You concluded from the wide gap at the right edge that, at $\nu=5.1$, much of the boron ends up far from its starting depth. The gap is real, but the vertical axis is logarithmic, so the amount of boron has to come from an area. Try it with the thick dark-grey line beyond 4 rms displacements.

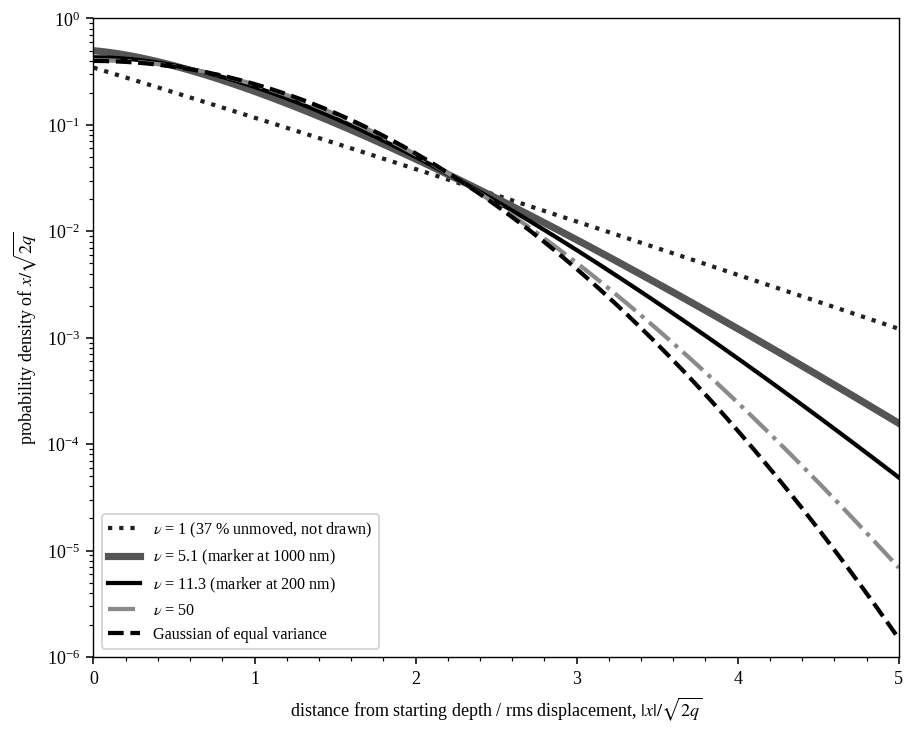

From 4 to 5 that line falls by a factor of about 8. Treat it as an exponential there: its decay length is $1/\ln 8\approx0.5$ on the horizontal axis. The area beyond 4, counting both directions, is then

$$2\times(\text{height at }4)\times0.5,$$

which is simply the height you read at 4. It comes to roughly 0.1% of the boron. The Gaussian has about 0.006% there, so the ratio is large while both amounts are tiny.

The tail does count for more in the variance, where each atom is weighted by distance squared. Out there the weight is about 20, so 0.1% of the atoms supplies about 2% of the variance.

Here is the scale of the departures from the Gaussian:

- **Inside about 2.3, where nearly all the boron is:** at $\nu=5.1$ the density differs by up to about a quarter, most visibly at zero. At $\nu=50$ the difference is only a few per cent, negligible for most purposes.
- **Beyond 3:** the ratio grows quickly. Even $\nu=50$, nearly hidden behind the dashed line at the centre, is clearly separate by 4.

The reason is that these curves come from a model in which boron in silicon moves in random migration steps, $\nu$ on average. Adding many steps makes the centre Gaussian first and the far tail last.

For $\nu=1$, the biggest effect isn't on the plot: $e^{-1}=37\%$ of the atoms never took a step, so the dotted curve covers only the other 63%. At $\nu=5.1$ the unmoved share is just $e^{-5.1}\approx0.6\%$.